\section*{One-electron exchange between an atom and its ion}

\subsection*{1. Model, conventions, result}

Atomic units: lengths in bohr, energies in hartree. Two identical cores are held on the $z$ axis, $a$ at $z=-R/2$ and $b$ at $z=R/2$. One electron moves in their field, without spin--orbit coupling:
\begin{equation}\label{eq:H}
H=-\tfrac12\nabla^2+V(r_a)+V(r_b),\qquad V(r)=-\frac{Z}{r}\quad\text{for } r>r_0 .
\end{equation}
$V$ is real and spherical, and its form inside the core radius $r_0$ is left open. $Z=1$ describes an atom and its positive ion, $Z=0$ a negative ion and its atom. The core--core energy drops out of level differences and is omitted.

Coordinates: $\rho$ is the distance from the axis, $\varphi$ the azimuth. Each polar angle $\theta_a$, $\theta_b$ is measured from the direction towards the other core. With $z_a=r_a\cos\theta_a$ and $z_b=r_b\cos\theta_b$, one has $z_a+z_b=R$.

\paragraph{One centre.} A single core binds the electron with energy $-I$ in the orbital $\phi=u_0(r)Y_{lm}/r$, where $\int_0^\infty u_0^2\,dr=1$. Put
\begin{equation}
\gamma=\sqrt{2I},\qquad \nu=Z/\gamma,\qquad \mu=|m| .
\end{equation}
Outside the core the radial equation is $u''=[\gamma^2-2Z/r+l(l+1)/r^2]\,u$. Its solutions behave at large $r$ as $r^{\nu}e^{-\gamma r}$ and $r^{-\nu}e^{\gamma r}$, since both have $u''/u=\gamma^2-2\gamma\nu/r+O(r^{-2})$. The bound orbital takes the first. Matching the $r^{-2}$ terms as well,
\begin{equation}\label{eq:tail}
\frac{u_0}{r}=A\,r^{\nu-1}e^{-\gamma r}\left[1+\frac{l(l+1)-\nu(\nu-1)}{2\gamma r}+\dots\right].
\end{equation}
This defines the tail coefficient $A$, chosen positive.

Phases: $Y_{lm}=N\sin^\mu\theta\,P_l^{(\mu)}(\cos\theta)\,e^{im\varphi}$, where $P_l^{(\mu)}$ is the $\mu$th derivative of the Legendre polynomial and $N^2=(2l+1)(l-\mu)!/[4\pi(l+\mu)!]$. From $P_l^{(\mu)}(1)=(l+\mu)!/[2^\mu\mu!\,(l-\mu)!]$, at small angles
\begin{equation}\label{eq:c}
Y_{lm}\simeq c\,\theta^\mu e^{im\varphi},\qquad
c^2=\frac{(2l+1)\,(l+\mu)!}{4\pi\,4^\mu\,(\mu!)^2\,(l-\mu)!}.
\end{equation}

\paragraph{Two centres.} Premise: no other bound state of one core with the same $m$ has the energy $-I$. $H$ conserves $m$ and commutes with the reflection $z\to-z$. At large $R$ the level therefore gives a pair $\psi_+$, $\psi_-$, even and odd under the reflection, with energies $E_\pm$. Inversion is this reflection followed by a rotation through $\pi$ about the axis, so $\psi_\pm$ has inversion parity $\pm(-1)^m$.

Near $a$ the far core contributes $-Z/r_b=-Z/R-Zz_a/R^2+O(R^{-3})$. The dipole term has zero mean in an orbital of definite parity and enters in second order, as $R^{-4}$. The mean energy of the pair is
\begin{equation}\label{eq:E}
\bar E=-\frac{\gamma^2}{2}-\frac ZR+O(R^{-3}).
\end{equation}

\paragraph{Result.} Define the exchange splitting as the full gap, $\Delta=E_--E_+$. For $R\to\infty$ at fixed $\gamma$, $l$, $m$, $r_0$,
\begin{equation}\label{eq:main}
\Delta\simeq A^2R^{2\nu-1-\mu}\,e^{-\gamma R-\nu}\,
\frac{(2l+1)\,(l+\mu)!}{(l-\mu)!\;\mu!\;(2\gamma)^\mu}.
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1. For an atom and its positive ion, $\nu=1/\gamma$.

\subsection*{2. Route I: flux through the mid-plane}

Plan: write $\Delta$ as an integral over the plane $z=0$, find the wave function there, integrate.

\paragraph{Step 1: surface formula.} Take $\psi_\pm$ normalised, each a real function times $e^{im\varphi}$. The potential cancels between their Schr\"odinger equations:
\begin{equation}
\Delta\,\psi_+^*\psi_-=-\tfrac12\nabla\cdot\left(\psi_+^*\nabla\psi_--\psi_-\nabla\psi_+^*\right).
\end{equation}
Integrate over the half-space $z<0$. The outward normal is $+z$, and $\psi_-$ vanishes on the plane. By Gauss's theorem
\begin{equation}\label{eq:green}
\Delta\int_{z<0}\psi_+^*\psi_-\,d^3r=-\frac12\int_{z=0}\psi_+^*\,\partial_z\psi_-\,dS .
\end{equation}
Define $\psi_a=(\psi_++\psi_-)/\sqrt2$ and $\psi_b=(\psi_+-\psi_-)/\sqrt2$, with signs such that $\psi_a\to\phi$ near $a$. The two are mirror images. The volume integral equals $\frac12\int_{z<0}(|\psi_a|^2-|\psi_b|^2)\,d^3r$ and tends to $\frac12$, because $\psi_a$ is localised at $a$. On the plane $\psi_+=\sqrt2\,\psi_a$ and $\partial_z\psi_-=\sqrt2\,\partial_z\psi_a$. Hence
\begin{equation}\label{eq:flux}
\Delta\simeq-2\int_{z=0}\psi_a^*\,\partial_z\psi_a\,dS .
\end{equation}

\paragraph{Step 2: the tail in the field of the far core.} From the definitions, $(H-\bar E)\psi_a=-\frac12\Delta\,\psi_b$. For $z\le0$ the right side is exponentially small against the terms on the left, and is dropped. The far core changes the potential by an amount of order $1/R$ over a path of order $R$, so it changes the tail by a factor of order one. Write
\begin{equation}
\psi_a=\phi_a\,\chi ,\qquad \chi\to1\ \text{near } a,
\end{equation}
with $\phi_a$ the free orbital on $a$. Subtract the equation of $\phi_a$ and use \eqref{eq:E}:
\begin{equation}\label{eq:chifull}
-\nabla\ln\phi_a\cdot\nabla\chi-\tfrac12\nabla^2\chi=\left(\frac Z{r_b}-\frac ZR\right)\chi .
\end{equation}
On the plane, $|\phi_a|^2\propto e^{-2\gamma r_a}$ confines the integral to a tube $\rho\sim\sqrt{R/\gamma}$. Count orders in this tube, with $\chi$ varying on the scale $R$.
\begin{itemize}
\item The exponential in $\phi_a$ gives $\gamma\,\partial\chi/\partial r_a$, of order $R^{-1}$, like the right side.
\item The power of $r_a$ in $\phi_a$ and the term $\nabla^2\chi$ give $R^{-2}$.
\item The angular factor gives $(\mu/\rho)\,\partial_\rho\chi$. Since $\chi$ is even in $\rho$, $\partial_\rho\chi\sim\rho/R^2$, and this term is of order $R^{-2}$.
\item Replacing $r_b$ by $R-r_a$ changes $Z/r_b$ by order $R^{-2}$.
\end{itemize}
Terms of order $R^{-2}$ change $\ln\chi$ by $O(1/R)$ over the path. What remains is a transport equation along the ray from $a$:
\begin{equation}\label{eq:transport}
\gamma\,\frac{d\chi}{dr_a}=\left(\frac{Z}{R-r_a}-\frac ZR\right)\chi .
\end{equation}
Its solution with $\chi(0)=1$ is
\begin{equation}\label{eq:chi}
\chi=\left(\frac{R}{R-r_a}\right)^{\nu}e^{-\nu r_a/R},\qquad
\chi^2\big|_{r_a=R/2}=4^\nu e^{-\nu}.
\end{equation}
The first factor comes from the attraction of the far core and raises the tail. The second comes from the lowering of the level by $Z/R$ and depresses it.

\paragraph{Step 3: the integral.} In the tube, on the plane,
\begin{equation}
r_a=\frac R2+\frac{\rho^2}{R}+O(R^{-1}),\qquad \theta_a\simeq\frac{2\rho}{R},\qquad \partial_z\psi_a\simeq-\gamma\psi_a .
\end{equation}
Keep $\rho^2/R$ in the exponent and put $r_a=R/2$ in the powers. Equations \eqref{eq:tail}, \eqref{eq:c} and \eqref{eq:chi} give
\begin{equation}
|\psi_a|^2\simeq A^2c^2\left(\frac R2\right)^{2\nu-2}4^\nu e^{-\gamma R-\nu}\left(\frac{2\rho}{R}\right)^{2\mu}e^{-2\gamma\rho^2/R}.
\end{equation}
The transverse integral is Gaussian:
\begin{equation}
\int_0^\infty\rho^{2\mu}e^{-2\gamma\rho^2/R}\,2\pi\rho\,d\rho=\pi\,\mu!\left(\frac{R}{2\gamma}\right)^{\mu+1}.
\end{equation}
Insert both in $\Delta\simeq2\gamma\int|\psi_a|^2\,dS$. The factor $4^\nu$ cancels against $2^{-2\nu}$, and
\begin{equation}\label{eq:routeI}
\Delta\simeq\frac{4\pi c^2\,4^\mu\,\mu!}{(2\gamma)^\mu}\,A^2R^{2\nu-1-\mu}\,e^{-\gamma R-\nu}.
\end{equation}
By \eqref{eq:c}, $4\pi c^2\,4^\mu\mu!=(2l+1)(l+\mu)!/[(l-\mu)!\,\mu!]$. This is \eqref{eq:main}.

\subsection*{3. Route II: separated waves and a quantisation condition}

Plan: solve the equation between the cores by separation of variables, follow the wave from $a$ to $b$, resolve it there into partial waves, and require regularity at $b$.

\paragraph{Step 1: separation.} Write $E=-\kappa^2/2$. By \eqref{eq:E}, for either level,
\begin{equation}\label{eq:kappa}
\kappa R=\gamma R+\nu+O(R^{-1}).
\end{equation}
Use prolate spheroidal coordinates $\xi=(r_a+r_b)/R$ and $\eta=(r_a-r_b)/R$, and put
\begin{equation}
p=\frac{\kappa R}{2},\qquad w_a=\frac R2(1+\eta),\qquad w_b=\frac R2(1-\eta).
\end{equation}
On the axis between the cores $w_a=r_a$ and $w_b=r_b$; off it, $r_a>w_a$ and $r_b>w_b$. A surface of constant $\eta$ with $w_a,w_b>r_0$ thus lies outside both cores. There the potential is $-4Z\xi/[R(\xi^2-\eta^2)]$, and $\psi=X(\xi)W(\eta)e^{im\varphi}$ separates, with a constant $\Lambda$:
\begin{equation}\label{eq:xi}
\left[(\xi^2-1)X'\right]'+\left[\Lambda-p^2\xi^2+2ZR\,\xi-\frac{\mu^2}{\xi^2-1}\right]X=0,
\end{equation}
\begin{equation}\label{eq:eta}
\left[(1-\eta^2)W'\right]'+\left[p^2\eta^2-\Lambda-\frac{\mu^2}{1-\eta^2}\right]W=0 .
\end{equation}

\paragraph{Step 2: transverse modes.} Substitute $X=(\xi^2-1)^{\mu/2}e^{-p\xi}f$ in \eqref{eq:xi}:
\begin{equation}
\begin{split}
(\xi^2-1)f''&+\left[2(\mu+1)\xi-2p(\xi^2-1)\right]f'\\
&+\left[\Lambda-p^2+\mu(\mu+1)+2\bigl(ZR-(\mu+1)p\bigr)\xi\right]f=0 .
\end{split}
\end{equation}
Put $x=2p(\xi-1)$ and use $ZR=2p\nu+O(1)$. Division by $4p$ leaves, for large $p$,
\begin{equation}
x f_{xx}+(\mu+1-x)f_x+kf=0,\qquad 4pk=\Lambda-p^2+2p(2\nu-\mu-1).
\end{equation}
This is Laguerre's equation. $X$ is regular on the axis and decays at large $\xi$ for $k=0,1,2,\dots$, with $f=L_k^\mu(x)$. Thus
\begin{equation}\label{eq:Lambda}
\Lambda=p^2-2p\tau_k+O(1),\qquad \tau_k=2\nu-\mu-1-2k .
\end{equation}

\paragraph{Step 3: propagation.} With $W=U/\sqrt{1-\eta^2}$, equation \eqref{eq:eta} becomes
\begin{equation}
U''=\left[p^2-\frac{2p\tau_k}{1-\eta^2}+O\!\left(\frac1{(1-\eta^2)^2}\right)\right]U .
\end{equation}
For $p(1-\eta^2)\gg1$ the WKB solution applies, with local decay rate $p-\tau_k/(1-\eta^2)$ and a prefactor that is constant to leading order. The solution that decays from $a$ towards $b$ is
\begin{equation}
W\simeq\frac{e^{-p\eta}}{\sqrt{1-\eta^2}}\left(\frac{1+\eta}{1-\eta}\right)^{\tau_k/2}.
\end{equation}
Multiply by $X$, and use $p(\xi+\eta)=\kappa r_a$ and $\rho^2=\frac14R^2(\xi^2-1)(1-\eta^2)$. Up to a constant, mode $k$ is
\begin{equation}\label{eq:mode}
\Phi_k=\rho^\mu e^{-\kappa r_a}\,w_a^{\,\nu-\mu-1-k}\left(\frac{w_b}{R}\right)^{k-\nu}L_k^\mu(x)\,e^{im\varphi}.
\end{equation}

\paragraph{Step 4: matching at $a$.} For $1/\gamma\ll r_a\ll R$,
\begin{equation}
\frac{w_b}{R}\to1,\qquad w_a\to\frac{r_a+z_a}{2},\qquad x\to\gamma(r_a-z_a).
\end{equation}
No $R$ is left in $\Phi_k$. So the tail of $\phi_a$ is a sum $\sum_kC_k\Phi_k$ with coefficients independent of $R$. Let $r_a$ grow at fixed $x$. Then $\theta_a\to0$, the tail becomes $Ac\,\rho^\mu r_a^{\nu-\mu-1}e^{-\gamma r_a}e^{im\varphi}$, and mode $k$ falls as $r_a^{-k}$ relative to mode 0. Therefore $C_0=Ac$.

\paragraph{Step 5: arrival at $b$.} For $1/\gamma\ll r_b\ll R$, one has $w_a\simeq R$, $w_b\to(r_b+z_b)/2$ and $r_a\to R-z_b$. Mode $k$ now carries the factor $R^{2\nu-\mu-1-2k}$, so $k=0$ leads. With \eqref{eq:kappa} the wave incident on $b$ is
\begin{equation}\label{eq:inc}
\psi_{\rm in}\simeq D\,\rho^\mu w_b^{-\nu}e^{\gamma z_b}e^{im\varphi},\qquad
D=Ac\,R^{2\nu-\mu-1}e^{-\gamma R-\nu}.
\end{equation}
Project it on $Y_{lm}$ over a sphere $r_b=r$. For large $\gamma r$ the factor $e^{\gamma r\cos\theta_b}$ selects small angles, and Laplace's method gives
\begin{equation}
\int Y_{lm}^*\psi_{\rm in}\,d\Omega\simeq2\pi cD\,r^{\mu-\nu}e^{\gamma r}\int_0^\infty\theta^{2\mu+1}e^{-\gamma r\theta^2/2}\,d\theta
=B\,r^{-\nu-1}e^{\gamma r},
\end{equation}
\begin{equation}\label{eq:B}
B=\pi\,\mu!\;c\left(\frac2\gamma\right)^{\mu+1}D .
\end{equation}
This is the growing radial solution of Section 1. The wave from $a$ imposes it on $b$, with amplitude $B$.

\paragraph{Step 6: response of one centre.} Let $u$ be the regular radial solution of one core at the energy $-\gamma^2/2+\delta$, scaled so that $u\to u_0$ as $\delta\to0$. Off the eigenvalue it acquires a growing part:
\begin{equation}
u\simeq A\,r^\nu e^{-\gamma r}+\beta\,r^{-\nu}e^{\gamma r}.
\end{equation}
The two radial equations give $(u_0u'-uu_0')'=-2\delta\,u_0u$. Integrate from the origin to a large $r$. On the left, the Wronskian of the decaying and growing parts tends to $2\gamma A\beta$. On the right, the integral of $u_0u$ is 1 at lowest order in $\delta$. So, to first order,
\begin{equation}\label{eq:delta}
\delta=-\gamma A\beta .
\end{equation}

\paragraph{Step 7: quantisation.} Scale $\psi_\pm$ to equal $\phi_a$ near $a$. Near $b$ its $l$ wave is then $\pm u/r$, with growing amplitude $\pm\beta$. This must equal $B$, so $\beta=\pm B$. The condition at $a$ is the mirror image and adds nothing.

The other partial waves at $b$ are off resonance, by the premise of Section 1. They scatter with amplitudes of order $D$ and return to $a$ at order $D^2$, which is dropped. The static field of the far core shifts both levels alike and is contained in $\bar E$. Hence
\begin{equation}\label{eq:routeII}
E_\pm=\bar E\mp\gamma AB,\qquad
\Delta\simeq2\gamma AB=4\pi c^2\mu!\left(\frac2\gamma\right)^{\mu}A^2R^{2\nu-1-\mu}e^{-\gamma R-\nu}.
\end{equation}
Since $(2/\gamma)^\mu=4^\mu/(2\gamma)^\mu$, inserting \eqref{eq:c} gives \eqref{eq:main} again.

\subsection*{4. What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item Fixed identical cores with $R\gg r_0$, one active electron, no spin--orbit coupling. The interior of the core enters through $\gamma$ and $A$.
\item A level that is nondegenerate at given $m$. This removes the linear Stark shift from \eqref{eq:E} and keeps $l$ as a label.
\item The leading term of \eqref{eq:tail} at distances of order $R$. This needs $\gamma R\gg1$ and $\gamma R\gg|l(l+1)-\nu(\nu-1)|$.
\item A barrier between the cores. The potential at the midpoint, $-4Z/R$, lies above $\bar E$ for $R>6Z/\gamma^2$. Expanding the decay rate about $\gamma$ needs $R\gg6Z/\gamma^2$.
\end{itemize}

\paragraph{Route I.}
\begin{itemize}
\item Mirror symmetry supplies the nodal plane of $\psi_-$. With it, \eqref{eq:green} holds at any $R$.
\item Localisation: the weight of $\psi_a$ beyond the plane tends to zero. This gives \eqref{eq:flux}.
\item A factor $\chi$ that varies on the scale $R$ in the tube. This reduces \eqref{eq:chifull} to \eqref{eq:transport}.
\item A tube narrow enough for the small-angle form \eqref{eq:c}; its angular width is of order $(\gamma R)^{-1/2}$.
\end{itemize}
Separability is not used, nor is the form of $\psi_a$ near $b$. A term in $V$ that falls as $r^{-2}$ or faster adds $O(R^{-2})$ to the bracket in \eqref{eq:transport}. It leaves \eqref{eq:main} unchanged, provided $\gamma$ and $A$ belong to the full $V$.

\paragraph{Route II.}
\begin{itemize}
\item A pure Coulomb potential outside the cores, or none for $Z=0$, so that the equation separates.
\item A matching zone $1/\gamma\ll r\ll R$ outside each core, where the one-centre and two-centre forms both hold.
\item A response \eqref{eq:delta} that is linear in $\delta$. This needs $\Delta$ small against the distance to other one-centre levels of the same $m$.
\item A single passage between the cores: terms of order $D^2$ are dropped.
\end{itemize}
Neither the flux through the mid-plane nor the norm of a two-centre function is used. Normalisation enters through $u_0$ in \eqref{eq:delta}.

\paragraph{Where the routes meet.} On the axis between the cores, $Ac\,\Phi_0$ has the same leading form as $\phi_a\chi$, because $e^{-\kappa r_a}\simeq e^{-\gamma r_a}e^{-\nu r_a/R}$. The factor $e^{-\nu}$ thus has one origin, the level shift $-Z/R$. Route I collects it as two half-paths in $\chi^2$, Route II as one full path in $\kappa R$. Setting $\chi=1$ would make $\Delta$ too small by the factor $(4/e)^\nu$, which does not tend to 1 with growing $R$ unless $Z=0$.

\subsection*{5. Consequences}

\paragraph{Order of the levels.} The right side of \eqref{eq:main} is positive: the reflection-even state lies lower. It is gerade for even $m$ and ungerade for odd $m$. At fixed $l$, each unit of $\mu$ costs one power of $R$, because the orbital vanishes on the axis as $\rho^\mu$. For a $p$ orbital, $\Delta_\pi/\Delta_\sigma\simeq1/(\gamma R)$.

\paragraph{Atom and positive ion, $s$ electron.} With $Z=1$ and $l=0$,
\begin{equation}\label{eq:s}
\Delta_s\simeq A^2R^{2/\gamma-1}e^{-\gamma R-1/\gamma}.
\end{equation}
For $V=-1/r$ the $1s$ orbital has $\gamma=1$ and $A=2$, so $\Delta\simeq4Re^{-R-1}$. At $R={}$16 bohr this is 2.65 × 10⁻⁶ hartree. A Rayleigh--Ritz solution of \eqref{eq:H} in the basis $(\xi-1)^ie^{-R\xi/2}P_j(\eta)$, with $0\le i\le2$ and $0\le j\le19$, gives 2.70 × 10⁻⁶ hartree, a ratio of 1.02. The $2p$ orbital with $\mu=1$ also meets the nondegeneracy premise. It has $\gamma=1/2$ and $A^2=1/24$, so $\Delta\simeq\frac14R^2e^{-R/2-2}$.

The leading term for the $1s$ pair stays within a few percent of the Rayleigh--Ritz splitting once a barrier exists, for $R>6$ bohr, while the undistorted tail, $\chi=1$, falls short by a factor close to $e/4={}$0.68 that does not improve with distance. The figure shows both against $R$, for $V=-1/r$ and $\gamma=\nu=1$, each divided by the splitting $\Delta_{\rm Ritz}$ computed in the basis above.

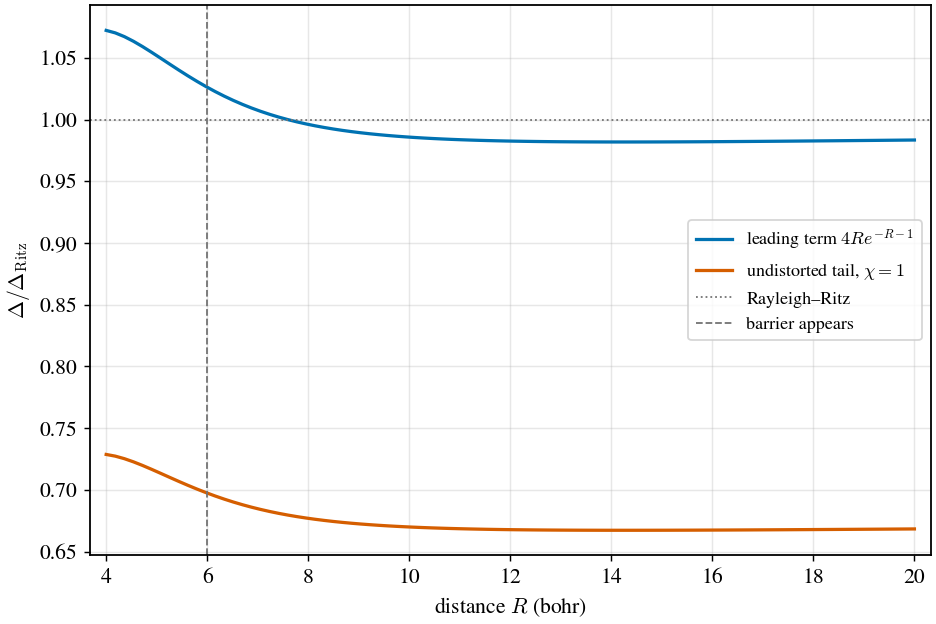

\paragraph{Negative ion and atom, $s$ electron.} Now $Z=0$, hence $\nu=0$ and $\chi=1$. The tail is $Ae^{-\gamma r}/r$, with $I$ the binding energy of the extra electron. Both the power $R^{2\nu}$ and the factor $e^{-\nu}$ drop out:
\begin{equation}\label{eq:neg}
\Delta\simeq\frac{A^2e^{-\gamma R}}{R}.
\end{equation}
Check with zero-range wells, defined by $\psi\propto1/r-\gamma+O(r)$ at each centre, after averaging over angles. One well binds a state with $A^2=2\gamma$. For two wells take $\psi_\pm=e^{-\kappa r_a}/r_a\pm e^{-\kappa r_b}/r_b$. The boundary condition gives
\begin{equation}
\kappa_\pm=\gamma\pm\frac{e^{-\kappa_\pm R}}{R},\qquad
\Delta=\frac{\kappa_+^2-\kappa_-^2}{2}\simeq\frac{2\gamma\,e^{-\gamma R}}{R},
\end{equation}
in agreement with \eqref{eq:neg}.

\subsection*{6. Ca$^+$ + Ca: the fractional parentage factor}

\paragraph{Model.} Each centre has a closed, spinless inner shell. The atom is taken as $4s^2\,{}^1S$, the ion as $4s\,{}^2S$. Added premises: one electron crosses at a time, it keeps its spin, and the two ions it leaves behind stay in their ground states. Between the centres it sees two unit charges, so $Z=1$ and $l=m=0$. $I$ is the first ionisation energy.

\paragraph{Removal amplitude.} Expand the state of $n$ equivalent $s$ electrons, of spin $S$, in the state of the parent ion, of spin $S'$, and the last electron, of spin projection $\sigma$:
\begin{equation}
|s^n\,SM\rangle=G\sum_{M'\sigma}\langle S'M',\tfrac12\sigma|SM\rangle\,|s^{n-1}S'M'\rangle\,\phi(\mathbf r_n)\,|\sigma\rangle .
\end{equation}
$G$ is the coefficient of fractional parentage. The singlet $\phi(1)\phi(2)(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$ already has this form, with the single parent ${}^2S$. So $G=1$, and the Clebsch--Gordan coefficients are $\pm1/\sqrt2$.

Any of the $n$ electrons can be the one removed. The amplitude for finding an electron of spin $\sigma$ at $\mathbf r$, with the ion left in the state $M'$, is
\begin{equation}
\sqrt n\;G\,\langle S'M',\tfrac12\sigma|SM\rangle\,\phi(\mathbf r).
\end{equation}
$A$ is the tail coefficient of $\phi$ in this expression.

\paragraph{Size of the factor.} The splitting is bilinear in the tails: in \eqref{eq:routeII} one $A$ belongs to emission at $a$, the other to capture at $b$. Each is replaced by its removal amplitude, and the product is summed over $\sigma$.

Take total spin projection $+\frac12$, with the atom at $a$ and a spin-up ion at $b$. To form a singlet on $b$ the crossing electron must have spin down, and it leaves a spin-up ion at $a$. The sum has one term, and $\Delta_s$ is multiplied in magnitude by
\begin{equation}\label{eq:K}
K=nG^2\cdot\frac1{\sqrt2}\cdot\frac1{\sqrt2}=1\qquad(n=2,\ G=1).
\end{equation}
The factor 2 from the two equivalent electrons is cancelled by the spin factor $\frac12$.

\paragraph{Sign.} Let $a_\sigma^\dagger$, $b_\sigma^\dagger$ create an electron in the $4s$ orbital of each centre. The one-electron levels $\bar E\mp\Delta_s/2$ correspond to the transfer operator
\begin{equation}
T=-\frac{\Delta_s}{2}\sum_\sigma\left(a_\sigma^\dagger b_\sigma+b_\sigma^\dagger a_\sigma\right).
\end{equation}
The two charge arrangements are
\begin{equation}
|1\rangle=a_\uparrow^\dagger a_\downarrow^\dagger b_\uparrow^\dagger|0\rangle,\qquad
|2\rangle=b_\uparrow^\dagger b_\downarrow^\dagger a_\uparrow^\dagger|0\rangle .
\end{equation}
Inversion interchanges them, so their sum is ${}^2\Sigma_g^+$ and their difference ${}^2\Sigma_u^+$. Transfer of the spin-up electron is blocked by the Pauli principle. For the other, anticommutation gives
\begin{equation}
b_\downarrow^\dagger a_\downarrow|1\rangle=a_\uparrow^\dagger b_\downarrow^\dagger b_\uparrow^\dagger|0\rangle=-|2\rangle .
\end{equation}
Thus $\langle2|T|1\rangle=+\Delta_s/2$. The magnitude confirms \eqref{eq:K}, and the sign is opposite to that for one electron. The ungerade state lies lower:
\begin{equation}\label{eq:Ca}
\Delta_{\rm Ca}=E({}^2\Sigma_g^+)-E({}^2\Sigma_u^+)=K\Delta_s\simeq A^2R^{2/\gamma-1}e^{-\gamma R-1/\gamma}.
\end{equation}
At fixed $R$, a pair prepared in $|1\rangle$ is found in $|2\rangle$ with probability $\sin^2(\Delta_{\rm Ca}t/2)$. The charge has changed sides at $t_{\rm ex}=\pi/\Delta_{\rm Ca}$.

\paragraph{Numbers.} Assume for the model $I={}$6 eV and $A={}$0.9 in atomic units. Then $\gamma={}$0.664, $\nu={}$1.51, and the power of $R$ in \eqref{eq:Ca} is 2.01. The distortion of the tail contributes the factor $(4/e)^\nu={}$1.79. A barrier exists beyond $6/\gamma^2={}$13.6 bohr. At three distances beyond this, the leading term \eqref{eq:Ca} gives for the model:

\begin{center}
\begin{tabular}{ccc}
$R$ (bohr) & $\Delta_{\rm Ca}$ (meV) & $t_{\rm ex}$ (ps)\\
\hline
20 & 3.46 & 0.598\\
25 & 0.196 & 10.6\\
30 & 0.0102 & 203
\end{tabular}
\end{center}